\section{Fixed point of measurement-based feedback initialisation}

\subsection{Premises and conventions}

An electron spin in a Si/SiGe quantum dot is treated as a two-level system. The state $|\downarrow\rangle$ is the target of the initialisation and $|\uparrow\rangle$ is the wrong state. Let $p_n$ be the probability of $|\uparrow\rangle$ after $n$ cycles, averaged over all measurement records, and let $p_0$ be its value before the first cycle. Each cycle has three steps.

\begin{enumerate}
\item An ancilla, uncorrelated with the spin, is prepared in $|0\rangle$. A controlled flip leaves it in $|0\rangle$ if the spin is down and takes it to $|1\rangle$ if the spin is up.
\item The ancilla is read. The record is ``up'' with probability $f$ for ancilla state $|0\rangle$ and with probability $1-m$ for $|1\rangle$. Thus $f$ is the false-up probability and $m$ the miss probability. The reading acts on the ancilla alone.
\item After the record ``up'' a microwave pulse is applied to the spin. After the record ``down'' no pulse is applied. The pulse acts as a unitary operator $U$ on the spin, and $r$ is the probability that it fails to flip a spin that starts in $|\downarrow\rangle$.
\end{enumerate}

The parameters are the same in every cycle, and the errors of different cycles are independent. The spin does not relax during the sequence, so that between the steps it can acquire phases but its populations stay fixed. The parameters obey
\begin{equation}
0\le m<1,\qquad 0\le f<1,\qquad 0\le r<1 .
\label{eq:range}
\end{equation}

\subsection{The reading removes the spin coherence}

A pulse that is not a perfect flip can leave the spin in a superposition. A recursion for populations is therefore justified once it is shown that this coherence does not enter the next cycle. Write the spin state at the start of a cycle as
\begin{equation}
\rho=(1-p)|\downarrow\rangle\langle\downarrow|+p\,|\uparrow\rangle\langle\uparrow|
+\kappa|\downarrow\rangle\langle\uparrow|+\kappa^*|\uparrow\rangle\langle\downarrow| .
\end{equation}
The controlled flip turns $\rho\otimes|0\rangle\langle0|$ into
\begin{equation}
\begin{aligned}
\rho_{\rm SA}={}&(1-p)|\downarrow0\rangle\langle\downarrow0|
+p\,|\uparrow1\rangle\langle\uparrow1|\\
&+\kappa|\downarrow0\rangle\langle\uparrow1|
+\kappa^*|\uparrow1\rangle\langle\downarrow0| .
\end{aligned}
\end{equation}
The record ``up'' is described by the ancilla operator
\begin{equation}
E_{\rm u}=f|0\rangle\langle0|+(1-m)|1\rangle\langle1| ,
\end{equation}
and the record ``down'' by $E_{\rm d}=1-E_{\rm u}$. The spin state belonging to a record, with the probability of that record as its trace, is $\sigma_j={\rm Tr}_{\rm A}[(1\otimes E_j)\rho_{\rm SA}]$. The term with $\kappa$ carries the factor $\langle1|E_j|0\rangle=0$, and the term with $\kappa^*$ carries $\langle0|E_j|1\rangle=0$. Hence
\begin{equation}
\begin{aligned}
\sigma_{\rm u}&=f(1-p)|\downarrow\rangle\langle\downarrow|
+(1-m)p\,|\uparrow\rangle\langle\uparrow| ,\\
\sigma_{\rm d}&=(1-f)(1-p)|\downarrow\rangle\langle\downarrow|
+mp\,|\uparrow\rangle\langle\uparrow| .
\end{aligned}
\label{eq:cond}
\end{equation}
Both states are diagonal and independent of $\kappa$. Any coherence left by the pulse of one cycle is thus removed by the reading of the next, before another pulse can convert it into population.

\subsection{One failure probability for both spin states}

The pulse acts on both parts of $\sigma_{\rm u}$, so its failure probability is needed for each initial spin state. Let $U_{ab}=\langle a|U|b\rangle$. Unitarity normalises the first column and the first row of $U$:
\begin{equation}
|U_{\downarrow\downarrow}|^2+|U_{\uparrow\downarrow}|^2=1,\qquad
|U_{\downarrow\downarrow}|^2+|U_{\downarrow\uparrow}|^2=1 .
\end{equation}
Subtraction gives $|U_{\uparrow\downarrow}|^2=|U_{\downarrow\uparrow}|^2$. The flip succeeds with the same probability $1-r$ from either state, where $r=|U_{\downarrow\downarrow}|^2$.

For a resonant pulse of rotation angle $\theta$ about the $x$ axis of the rotating frame,
\begin{equation}
U=\cos\frac{\theta}{2}-i\sigma_x\sin\frac{\theta}{2},\qquad
r=\cos^2\frac{\theta}{2} ,
\label{eq:pulse}
\end{equation}
where $\sigma_x$ is the Pauli matrix that exchanges the two spin states.

\subsection{Recursion for the wrong-state probability}

By \eqref{eq:cond}, a spin can be up at the end of a cycle in three ways:
\begin{itemize}
\item it was up and was missed, with probability $p_nm$;
\item it was up and read up, but the flip failed, with probability $p_n(1-m)r$;
\item it was down and read up, and the flip succeeded, with probability $(1-p_n)f(1-r)$.
\end{itemize}
These events exclude one another, so their probabilities add:
\begin{equation}
p_{n+1}=p_n\left[m+(1-m)r\right]+(1-p_n)f(1-r) .
\label{eq:rec}
\end{equation}
The bracket equals $1-(1-m)(1-r)$. Collecting the terms in $p_n$ gives
\begin{equation}
p_{n+1}=f(1-r)+\lambda p_n,\qquad
\lambda=1-(1-r)(1-m+f) .
\label{eq:affine}
\end{equation}

\subsection{Fixed point and convergence}

A fixed point $p_*$ satisfies $p_*=f(1-r)+\lambda p_*$, that is,
\begin{equation}
(1-r)(1-m+f)\,p_*=f(1-r) .
\end{equation}
By \eqref{eq:range} both $1-r$ and $1-m+f$ are positive. Division by them gives the unique solution
\begin{equation}
p_*=\frac{f}{1-m+f} .
\label{eq:fixed}
\end{equation}
The flip-failure probability has cancelled. The reason is visible in the balance of the two flows. In one cycle the probability $p_*(1-m)(1-r)$ moves from up to down, and $(1-p_*)f(1-r)$ moves from down to up. Both flows need a successful flip, so both contain the factor $1-r$, and their equality does not depend on it.

Subtracting the fixed-point equation from \eqref{eq:affine} gives $p_{n+1}-p_*=\lambda(p_n-p_*)$, and by iteration
\begin{equation}
p_n=p_*+\lambda^n(p_0-p_*) .
\label{eq:closed}
\end{equation}
It remains to bound $\lambda$. From \eqref{eq:range}, $0<1-m+f<2$ and $0<1-r\le1$. Their product lies strictly between 0 and 2, so $|\lambda|<1$ and
\begin{equation}
\lim_{n\to\infty}p_n=\frac{f}{1-m+f}
\end{equation}
for every initial $p_0$. The deviation is multiplied by $\lambda$ in each cycle. For $\lambda>0$ it keeps its sign, for $\lambda<0$ it alternates, and for $\lambda=0$ it vanishes after one cycle.

The flip failure therefore enters the speed of the initialisation and not its limit. For $0<|\lambda|<1$ and a tolerance $\delta<|p_0-p_*|$, the condition $|\lambda|^n|p_0-p_*|\le\delta$ is equivalent to
\begin{equation}
n\ge\frac{\ln\left(|p_0-p_*|/\delta\right)}{\ln\left(1/|\lambda|\right)} .
\label{eq:count}
\end{equation}

\subsection{Pulse errors that vary between cycles}

The same limit holds if the flip-failure probability takes a prescribed value $r_k$ in cycle $k$, with $r_k\le\bar r<1$ for all $k$. The point \eqref{eq:fixed} is a fixed point of every one of these cycles, because it does not contain $r_k$. The deviations then multiply:
\begin{equation}
p_n-p_*=(p_0-p_*)\prod_{k=1}^{n}\lambda_k,\qquad
\lambda_k=1-(1-r_k)(1-m+f) .
\label{eq:product}
\end{equation}
Since $1-\bar r\le1-r_k\le1$, each factor lies in the interval from $m-f$ to $1-(1-\bar r)(1-m+f)$. Both ends lie strictly between $-1$ and 1. The larger of their magnitudes is a number $q<1$ that bounds every $|\lambda_k|$. The product is at most $q^n$ in magnitude and tends to zero.

\subsection{Which reading error sets the limit}

Differentiation of \eqref{eq:fixed} gives
\begin{equation}
\frac{\partial p_*}{\partial f}=\frac{1-m}{(1-m+f)^2},\qquad
\frac{\partial p_*}{\partial m}=\frac{f}{(1-m+f)^2} .
\label{eq:sens}
\end{equation}
The ratio of the two slopes is $(1-m)/f$ for $f>0$. When $f<1-m$, a small reduction of the false-up probability lowers the limit more than an equal reduction of the miss probability. For $f=0$ the limit is zero for every $m<1$: a missed spin is given another chance in the next cycle, while a spin that is down is never flipped away.

\subsection{Numerical illustration}

Consider a model Si/SiGe spin read through an ancilla spin in a neighbouring dot. Before the first cycle the spin is in thermal equilibrium at 1 K, with an assumed Zeeman splitting $E_{\rm Z}$ of 0.06 meV and $|\uparrow\rangle$ as the upper level. The Boltzmann distribution gives
\begin{equation}
p_0=\frac{1}{1+\exp(E_{\rm Z}/k_{\rm B}T)} ,
\end{equation}
which is 0.3326. The spin is then isolated from the reservoir, and relaxation is left out as in the premises. The assumed reading errors are $m=$ 0.06 and $f=$ 0.01.

The microwave pulse is resonant and lasts $t_{\rm p}=$ 210 ns, with an assumed full Rabi period $t_{\rm R}$ of 500 ns. Its rotation angle is $\theta=2\pi t_{\rm p}/t_{\rm R}$, and \eqref{eq:pulse} gives a flip-failure probability $r$ of 0.0618. From \eqref{eq:affine} and \eqref{eq:fixed} follow $\lambda=$ 0.109 and $p_*=$ 0.01053. Repeated use of \eqref{eq:rec} yields the following values.

\begin{center}
\begin{tabular}{ccc}
\hline
$n$ & $p_n$ & $p_n-p_*$\\
\hline
0 & 0.33264 & 0.322113\\
1 & 0.04556 & 0.035031\\
2 & 0.01434 & 0.003810\\
3 & 0.01094 & 0.000414\\
4 & 0.01057 & 0.000045\\
\hline
\end{tabular}
\end{center}

For a tolerance $\delta=$ 0.0001, \eqref{eq:count} requires 4 cycles. With a perfect pulse, $r=0$ and $\lambda=m-f$, the same tolerance requires 3 cycles, and the limit is again 0.01053. In this model a better pulse saves cycles, whereas a lower final error requires a better reading. By \eqref{eq:sens}, a small change of $f$ shifts the limit 94 times as much as an equal change of $m$.

As cycles are added, the wrong-state probability comes close to the same limit $p_*$ over a widening range of pulse durations, while pulses that rarely flip the spin need more cycles. The curves show $p_n$ after 1, 2, 4 and 8 cycles against $t_{\rm p}$, with $t_{\rm R}=$ 500 ns, $m=$ 0.06, $f=$ 0.01 and $p_0=$ 0.3326 held fixed.

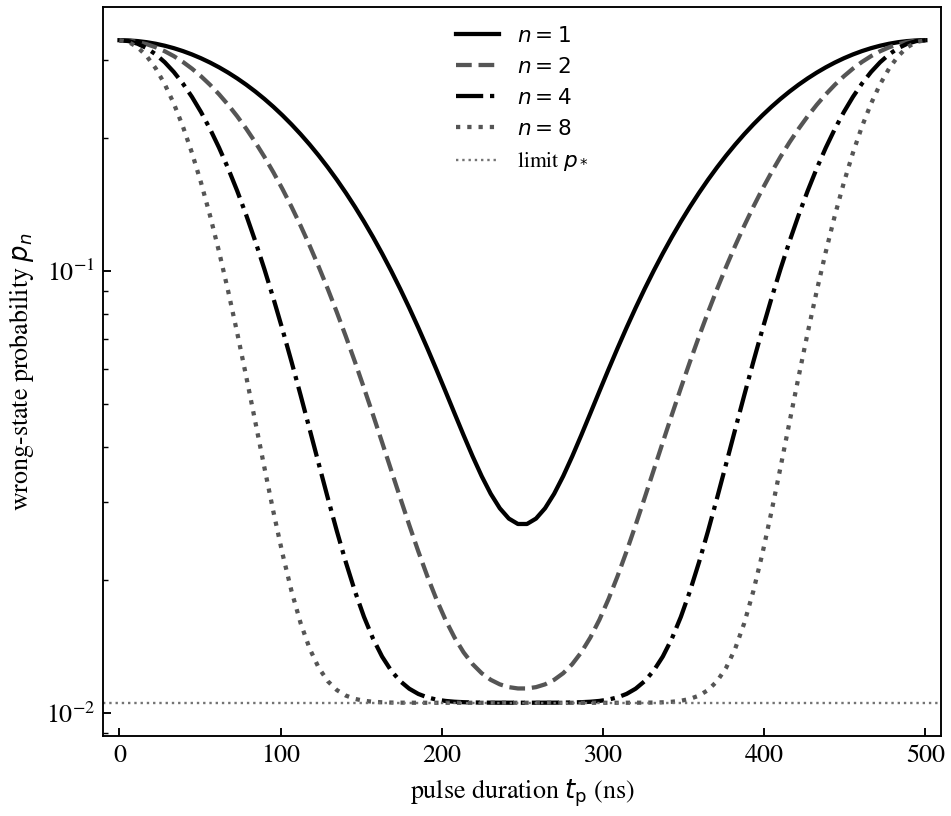

